# Electronic friction of adsorbates and the resistivity of a thin film

An adsorbate that moves parallel to a metal film loses momentum to the conduction electrons. An adsorbate held in place takes momentum from electrons that drift past it. Under the premises below, one coefficient governs both effects. If $n_a$ adsorbates per unit area, each of mass $M$, feel the electronic friction force $-Mgv$ at velocity $v$, they add

$$\Delta\rho=\frac{M n_a g}{n^2e^2d}$$

to the resistivity of a film of thickness $d$ and carrier density $n$. The derivation has two main steps: a change of reference frame gives the force on an adsorbate in a drifting electron gas, and a momentum balance turns that force into a resistivity.

## 1. Premises and conventions

We use SI units. The elementary charge is $e>0$, so an electron carries $-e$. The film occupies $0<z<d$ and is unbounded in $x$ and $y$. The electric field $E$, the current density $J$ and the adsorbate motion all lie along $x$. Forces and velocities are $x$ components, averaged over quantum and thermal fluctuations.

**P1. Electrons.** The carriers are independent electrons in a parabolic band of mass $m$, with $nd$ electrons per unit area. They are confined by a potential $U(z)$ that does not depend on $x$ or $y$.

**P2. Uniform drift.** The electrons, including those arriving at an adsorbate, have the equilibrium Fermi distribution displaced in momentum by $mu$ along $x$. The drift velocity $u$ and the field $E$ are the same at every point of the film, up to the surface. The current density is therefore

$$J=-neu. \tag{1}$$

**P3. Background scattering.** All scattering that is present without adsorbates is represented by a mean force $-mu/\tau_0$ per electron, with a constant relaxation time $\tau_0$. It does not act during the encounter of an electron with an adsorbate.

**P4. Adsorbates.** The adsorbates are identical and rigid, and the field exerts no direct force on them. An adsorbate displaced by $X$ from a site at the origin acts on the electrons through a localized potential $V(x-X,y,z)$, which moves with it. Different adsorbates scatter independently, so their forces add. Adsorption leaves $n$, $d$ and $\tau_0$ unchanged.

**P5. Friction.** In an electron gas at rest, an adsorbate with velocity $v=\dot X$ feels the electronic force $-Mgv$. This defines the rate $g>0$. The velocities are small enough for the force to be linear in them, and the force follows the instantaneous velocities without memory. The $x$ axis is a principal axis of the friction, so motion along $x$ produces no transverse friction force.

**P6. Binding.** The lattice is at rest and binds each adsorbate to its site with the force $-M\omega_0^2X$, where $\omega_0>0$. The resulting vibration parallel to the surface is called the frustrated translation.

## 2. The force on an adsorbate in a drifting gas

Let $F(v,u)$ be the electronic force on an adsorbate of velocity $v$ in a gas of drift velocity $u$. Premise P5 supplies $F(v,0)=-Mgv$. A resistance measurement involves $F(0,u)$, so we need to connect the two.

By P5 it is enough to consider constant velocities, and we set $X=vt$. By P1, P3 and P4, an electron that meets the adsorbate obeys

$$i\hbar\,\partial_t\psi=\left[-\frac{\hbar^2}{2m}\nabla^2+U(z)+V(x-vt,y,z)\right]\psi .$$

Introduce the coordinate $\xi=x-ut$, which travels with the drift, and write

$$\psi(x,y,z,t)=e^{i\chi}\,\phi(\xi,y,z,t),\qquad \chi=\frac{mux-\tfrac12mu^2t}{\hbar}. \tag{2}$$

The derivatives that change are

$$i\hbar\,\partial_t\psi=e^{i\chi}\left[\tfrac12mu^2\phi-i\hbar u\,\partial_\xi\phi+i\hbar\,\partial_t\phi\right],$$

$$-\frac{\hbar^2}{2m}\partial_x^2\psi=e^{i\chi}\left[\tfrac12mu^2\phi-i\hbar u\,\partial_\xi\phi-\frac{\hbar^2}{2m}\partial_\xi^2\phi\right],$$

where $\partial_t\phi$ is taken at fixed $\xi$. The first two terms in each bracket are the same and cancel from the Schrödinger equation. The confinement $U(z)$ is unaffected by a shift along $x$, and $x-vt=\xi-(v-u)t$. With $\nabla$ now acting on $(\xi,y,z)$, what remains is

$$i\hbar\,\partial_t\phi=\left[-\frac{\hbar^2}{2m}\nabla^2+U(z)+V\big(\xi-(v-u)t,\,y,\,z\big)\right]\phi .$$

This is the original equation for an adsorbate of velocity $v-u$.

Next we transform the occupations. An incident state has wave numbers $k_x$ and $k_y$ and belongs to a level $\varepsilon_j$ of the confining potential. By P2 its occupation is

$$f=f_0\!\left(\varepsilon_j+\frac{(\hbar k_x-mu)^2+\hbar^2k_y^2}{2m}\right),$$

where $f_0$ is the Fermi function. According to (2), the corresponding state $\phi$ has the wave number $k_\xi=k_x-mu/\hbar$. Expressed through $k_\xi$, the occupation is the undisplaced Fermi distribution. The states $\phi$ thus describe a gas at rest.

Finally we transform the force. The force operator on the adsorbate is $-\partial V/\partial X=\partial V/\partial x$. Summing over the scattering states $\psi_s$ with occupations $f_s$ gives

$$F=\sum_s f_s\int|\psi_s|^2\,\frac{\partial V}{\partial x}\,d^3r. \tag{3}$$

The phase in (2) drops out of $|\psi_s|^2$, and the change from $x$ to $\xi$ leaves the integral unchanged. Both descriptions give the same force, so $F(v,u)=F(v-u,0)$. With P5,

$$F(v,u)=-Mg\,(v-u). \tag{4}$$

An adsorbate at rest is pushed along the electron drift with the force $Mgu$. An adsorbate that travels with the drift feels no electronic force.

## 3. Equations of motion

Newton's law for an adsorbate contains the binding force of P6 and the electronic force (4):

$$M\dot v=-M\omega_0^2X-Mg\,(v-u). \tag{5}$$

All adsorbates obey this equation. We take them to start from the same state, so that a single function $X(t)$ describes them all.

By Ehrenfest's theorem, the potential $V$ changes the $x$ momentum of an electron at the rate $-\langle\partial V/\partial x\rangle$. Summed over the electrons, this is the negative of (3). Each adsorbate therefore exerts the force $-F=-Mg(u-v)$ on the electron gas. The confinement $U(z)$ exerts no force along $x$.

Now take a unit area of film. It holds $nd$ electrons with total momentum $nd\,mu$, and three forces act on them:

- the field contributes $-nd\,eE$;
- the background contributes $-nd\,mu/\tau_0$, by P3;
- the adsorbates contribute $-n_aMg(u-v)$, by P4.

The momentum balance is

$$nd\,m\,\dot u=-nd\,eE-\frac{nd\,m}{\tau_0}\,u-n_aMg\,(u-v). \tag{6}$$

Premise P2 enters here in an essential way. It makes the drift velocity at the adsorbates, which appears in the last term, equal to the drift velocity that carries the current (1). Equations (5) and (6) then form a closed linear system.

## 4. The steady state and the added resistivity

In a constant field, look for a solution in which $u$ and $X$ are constant, so that $v=0$. Equation (5) gives

$$X=\frac{gu}{\omega_0^2}. \tag{7}$$

Each adsorbate is displaced until its binding force balances the push of the electrons. The momentum that it receives from the electrons is thereby passed to the lattice.

Setting $\dot u=0$ and $v=0$ in (6) and dividing by $nd\,e$ gives

$$E=-\left[\frac{m}{e\tau_0}+\frac{n_aMg}{nd\,e}\right]u .$$

Inserting $u=-J/(ne)$ from (1) gives the resistivity

$$\rho=\frac{E}{J}=\frac{m}{ne^2\tau_0}+\frac{Mn_ag}{n^2e^2d}.$$

The first term is the resistivity $\rho_0=m/(ne^2\tau_0)$ of the film without adsorbates. By P4 it is unchanged by adsorption, so the increase $\Delta\rho=\rho-\rho_0$ is

$$\boxed{\;\Delta\rho=\frac{Mn_ag}{n^2e^2d}\;} \tag{8}$$

The range of validity of (8) is that of premises P1 to P6.

One factor $ne$ in the denominator converts the current density into a drift velocity. The other converts a force per unit volume into a field. The factor $1/d$ spreads the force exerted at the surface over the volume of the film. At given $g$, the result contains neither $m$, nor $\tau_0$, nor $\omega_0$.

The sheet resistance is $R_s=\rho/d$, and its increase is $\Delta R_s=\Delta\rho/d$. Solving (8) for the friction rate gives

$$g=\frac{n^2e^2d}{M}\,\frac{\Delta\rho}{n_a}=\frac{(ned)^2}{M}\,\frac{\Delta R_s}{n_a}. \tag{9}$$

At fixed $n$ and $g$, both increases are linear in the coverage $n_a$. The resistivity increase scales as $1/d$ and the sheet-resistance increase as $1/d^2$.

## 5. Energy balance and vibrational lifetime

The energy per unit area stored in the drift and in the vibration is

$$W=\tfrac12nd\,mu^2+\tfrac12n_aM\left(v^2+\omega_0^2X^2\right).$$

Multiply (6) by $u$, multiply (5) by $n_av$, and add. The two friction terms combine as $-n_aMg\,[(u-v)u+(v-u)v]=-n_aMg(u-v)^2$. Using (1) for the field term, we find

$$\dot W=JEd-\frac{nd\,m}{\tau_0}u^2-n_aMg\,(u-v)^2. \tag{10}$$

The first term is the power supplied by the field, and the other two are losses. In the steady state each adsorbate accounts for the loss $Mgu^2$. Equating $n_aMgu^2$ to the added Joule heat per unit area, $\Delta\rho\,J^2d$, and using $J^2=n^2e^2u^2$ returns (8).

Equation (10) also shows that the steady state is reached. The difference between any solution and the steady one obeys (5) and (6) with $E=0$. Its energy $W$ decreases unless $u=v=0$, and a motion that keeps $u=v=0$ has $X=0$ by (5). By LaSalle's invariance principle, the difference tends to zero.

To relate $g$ to a lifetime, hold the electron gas at rest. Equation (5) becomes $\ddot X+g\dot X+\omega_0^2X=0$. For $g<2\omega_0$, and with a suitable origin of time, its solution is

$$X=X_0\,e^{-gt/2}\cos\omega_1t,\qquad \omega_1=\sqrt{\omega_0^2-g^2/4}.$$

Over one period $2\pi/\omega_1$, both $X$ and $v$ are multiplied by $e^{-\pi g/\omega_1}$. The vibrational energy is quadratic in them and is multiplied by $e^{-2\pi g/\omega_1}$. Thus $g$ is the decay rate of the **energy**, while the amplitude decays at the rate $g/2$. The electronic lifetime of the frustrated translation is

$$\tau_e=\frac1g=\frac{Mn_a}{n^2e^2d\,\Delta\rho}. \tag{11}$$

Suppose that the lattice exerts a further damping force $-M\gamma v$ on the adsorbate. For $g+\gamma<2\omega_0$, the solution above holds with $g$ replaced by $g+\gamma$, so the energy decays at the rate $g+\gamma$. The added force vanishes in the steady state, where $v=0$, so (8) is unchanged. The resistivity therefore determines the electronic part of the damping, whatever the value of $\gamma$.

## 6. Both forces from one scattering model

Equation (4) says that the push on a fixed adsorbate and the drag on a moving one have the same coefficient. We now calculate the two separately for a concrete case. In this section the scatterer is spherically symmetric and weak enough for Fermi's golden rule. It sits in a three-dimensional electron gas at zero temperature, with two spin states per wave vector and

$$n=\frac{k_F^3}{3\pi^2},\qquad v_F=\frac{\hbar k_F}{m},\qquad \varepsilon_F=\frac{\hbar^2k_F^2}{2m}.$$

For the differential cross section $d\sigma/d\Omega$ and the scattering angle $\theta$, the transport cross section is defined as

$$\sigma_{\rm tr}(k)=\int(1-\cos\theta)\,\frac{d\sigma}{d\Omega}\,d\Omega .$$

### Fixed scatterer, drifting gas

The scattering is elastic, and the rates for $\mathbf k\to\mathbf k'$ and $\mathbf k'\to\mathbf k$ are equal. The Pauli factors then cancel from the net rate, because $f(1-f')-f'(1-f)=f-f'$, where $f$ and $f'$ are the two occupations.

An electron of wave vector $\mathbf k$ arrives with speed $\hbar k/m$. Averaged over the azimuth of the deflection, it hands over the momentum $\hbar k_x(1-\cos\theta)$. The force is therefore

$$F=2\int\frac{d^3k}{(2\pi)^3}\,f(\mathbf k)\,\frac{\hbar k}{m}\,\sigma_{\rm tr}(k)\,\hbar k_x .$$

To first order in $u$, the displaced distribution is $f=f_0+\hbar k_xu\,\delta(\varepsilon-\varepsilon_F)$, with $\varepsilon=\hbar^2k^2/2m$. The term with $f_0$ is odd in $k_x$ and integrates to zero. In the other term, $k_x^2$ averages over directions to $k^2/3$, and $\delta(\varepsilon-\varepsilon_F)=\delta(k-k_F)/(\hbar v_F)$. This leaves

$$F=\frac{\hbar k_F^4}{3\pi^2}\,\sigma_{\rm tr}(k_F)\,u=n\hbar k_F\,\sigma_{\rm tr}(k_F)\,u. \tag{12}$$

### Moving scatterer, gas at rest

The matrix element of the moving potential between plane waves $\mathbf k$ and $\mathbf k'=\mathbf k+\mathbf q$ carries the time factor $e^{-iq_xvt}$. By the golden rule, the electron gains the energy $w=\hbar q_xv$.

At zero temperature the transition must lead from an occupied state to an empty one, creating an electron–hole pair. This requires $w>0$ and an initial energy within $w$ of the Fermi level. There are $\nu w$ such electrons per unit volume, where $\nu=mk_F/(\pi^2\hbar^2)$ is the density of states for both spins. Each transition absorbs the energy $w$. To lowest order in $v$, all other factors are evaluated on the Fermi surface, and the absorbed power is

$$P=\nu v_F\int\frac{d\sigma}{d\Omega}\,\big\langle w^2\,\Theta(w)\big\rangle\,d\Omega .$$

Here $\Theta$ is the unit step function, and the brackets denote an average over orientations at fixed $\theta$. In this average $\mathbf q$ has the fixed length given by $q^2=2k_F^2(1-\cos\theta)$ and a uniformly distributed direction. With $\mu=q_x/q$ and $v>0$,

$$\big\langle w^2\,\Theta(w)\big\rangle=\hbar^2v^2q^2\cdot\frac12\int_0^1\mu^2\,d\mu=\tfrac13\hbar^2k_F^2v^2(1-\cos\theta).$$

It follows that

$$P=\tfrac13\nu v_F\hbar^2k_F^2\,\sigma_{\rm tr}(k_F)\,v^2=n\hbar k_F\,\sigma_{\rm tr}(k_F)\,v^2 .$$

The power lost against the friction force is $Mgv^2$, so $Mg=n\hbar k_F\sigma_{\rm tr}(k_F)$. This is the coefficient found in (12), as (4) requires.

For an adsorbate of any shape, we use this relation to define an effective cross section. Equation (8) then takes a second form:

$$\sigma_{\rm eff}=\frac{Mg}{n\hbar k_F},\qquad \Delta\rho=\frac{\hbar k_F}{ne^2}\,\frac{n_a\sigma_{\rm eff}}{d}. \tag{13}$$

## 7. Alternating field and the role of binding

The frequency $\omega_0$ is absent from (8), but the binding is needed for the result. To see this, let $E$, $u$ and $X$ vary as $e^{-i\omega t}$, with P1 to P6 assumed to hold at the frequency $\omega$. Equation (5) gives $(\omega_0^2-\omega^2-ig\omega)X=gu$. Since $v=-i\omega X$, the relative velocity is

$$u-v=S(\omega)\,u,\qquad S(\omega)=\frac{\omega_0^2-\omega^2}{\omega_0^2-\omega^2-ig\omega}.$$

Inserting this in (6) and using (1) gives the complex resistivity

$$\rho(\omega)=\rho_0\,(1-i\omega\tau_0)+\Delta\rho\,S(\omega), \tag{14}$$

with $\Delta\rho$ from (8). Three consequences follow.

1. For a bound adsorbate, $S(0)=1$, and (14) reduces to the steady result.
2. For an unbound adsorbate, $\omega_0=0$ and $S=\omega/(\omega+ig)$, which tends to zero with $\omega$. Such an adsorbate is carried along with the electrons and adds no steady resistance.
3. At $\omega=\omega_0$, $S$ vanishes. The adsorbate moves with the same amplitude and phase as the drift, and the added resistivity disappears.

The dissipative part of the added resistivity is $\Delta\rho$ times

$$\operatorname{Re}S=\frac{(\omega_0^2-\omega^2)^2}{(\omega_0^2-\omega^2)^2+g^2\omega^2}.$$

This equals $1/2$ where $|\omega^2-\omega_0^2|=g\omega$, that is, at $\omega=\sqrt{\omega_0^2+g^2/4}\pm g/2$. The dip around $\omega_0$ has the depth $\Delta\rho$ and the full width $g$ at half depth.

Stronger binding moves the dip to a higher frequency without changing its depth or its width at half depth, as the curves of $\operatorname{Re}S$ against $\omega/g$ for $\omega_0=2g$ and $\omega_0=6g$ show. Both start from 1 at $\omega=0$, so both give the steady result (8). For an unbound adsorbate the dip lies at zero frequency, and the added steady resistivity vanishes.

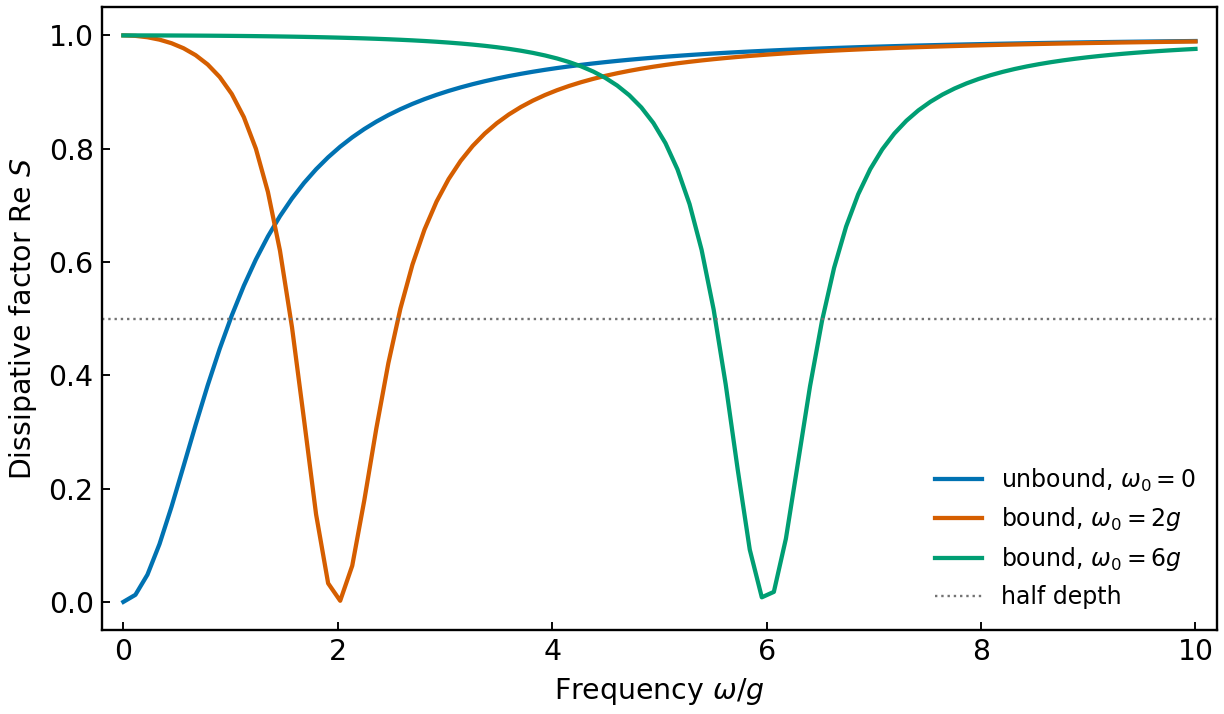

## 8. Numerical illustration: ethylene on a thin Cu film

We represent a thin copper wiring film by the electron gas of P1, with an assumed carrier density $n$ of 8.5 × 10²⁸ m⁻³ and with $m$ assumed equal to the free-electron mass. Ethylene, C₂H₄, is treated as a rigid adsorbate of mass 28.05 amu. Its frustrated translation has an assumed quantum $\hbar\omega_0$ of 5 meV. The resistance readings are made up for the illustration, and the results belong to this model and are not measured properties of ethylene on copper.

The film is 20 nm thick and has a sheet resistance of 2 Ω when clean. Adsorbing 10¹⁸ molecules per m² raises the sheet resistance by 0.015 Ω, or 0.75 %.

**Resistivities.** Multiplying by $d$ gives a clean-film resistivity $\rho_0$ of 4.00 × 10⁻⁸ Ω m, which corresponds to a background relaxation time $\tau_0$ of 10.4 fs. The added resistivity $\Delta\rho$ is 3.00 × 10⁻¹⁰ Ω m.

**Friction.** Equations (9), (11) and (13) give the following values, with a Fermi wave number $k_F$ of 13.6 nm⁻¹.

| Quantity | Value |
|---|---|
| Friction coefficient $Mg$ | 1.11 × 10⁻¹⁵ kg/s |
| Energy decay rate $g$ | 2.39 × 10¹⁰ s⁻¹ |
| Electronic lifetime $\tau_e$ | 41.9 ps |
| Energy width $\hbar g$ of the dip in (14) | 0.0157 meV |
| Effective cross section $\sigma_{\rm eff}$ | 0.913 Å² |

The ratio $\omega_0/g$ is 318, so the condition $g<2\omega_0$ used for the lifetime is met.

**Steady current.** At a current density of magnitude 10¹⁰ A/m², equation (1) gives a drift speed of 0.734 m/s, which is 4.66 × 10⁻⁷ times the Fermi velocity. Each molecule is pushed against the direction of the current with a force of 8.17 × 10⁻¹⁶ N, and by (7) it is displaced by 3.04 × 10⁻¹⁶ m. The friction loss $n_aMgu^2$ is 600 W/m², equal to the added Joule heat $\Delta\rho\,J^2d$.

**Dependence on the assumed parameters.** The lifetime inferred from the readings does not depend on $m$ or $\omega_0$, and by (9) it varies as $1/n^2$. Raising the assumed carrier density by 10 % at the same readings shortens the electronic lifetime from 41.9 ps to 34.6 ps.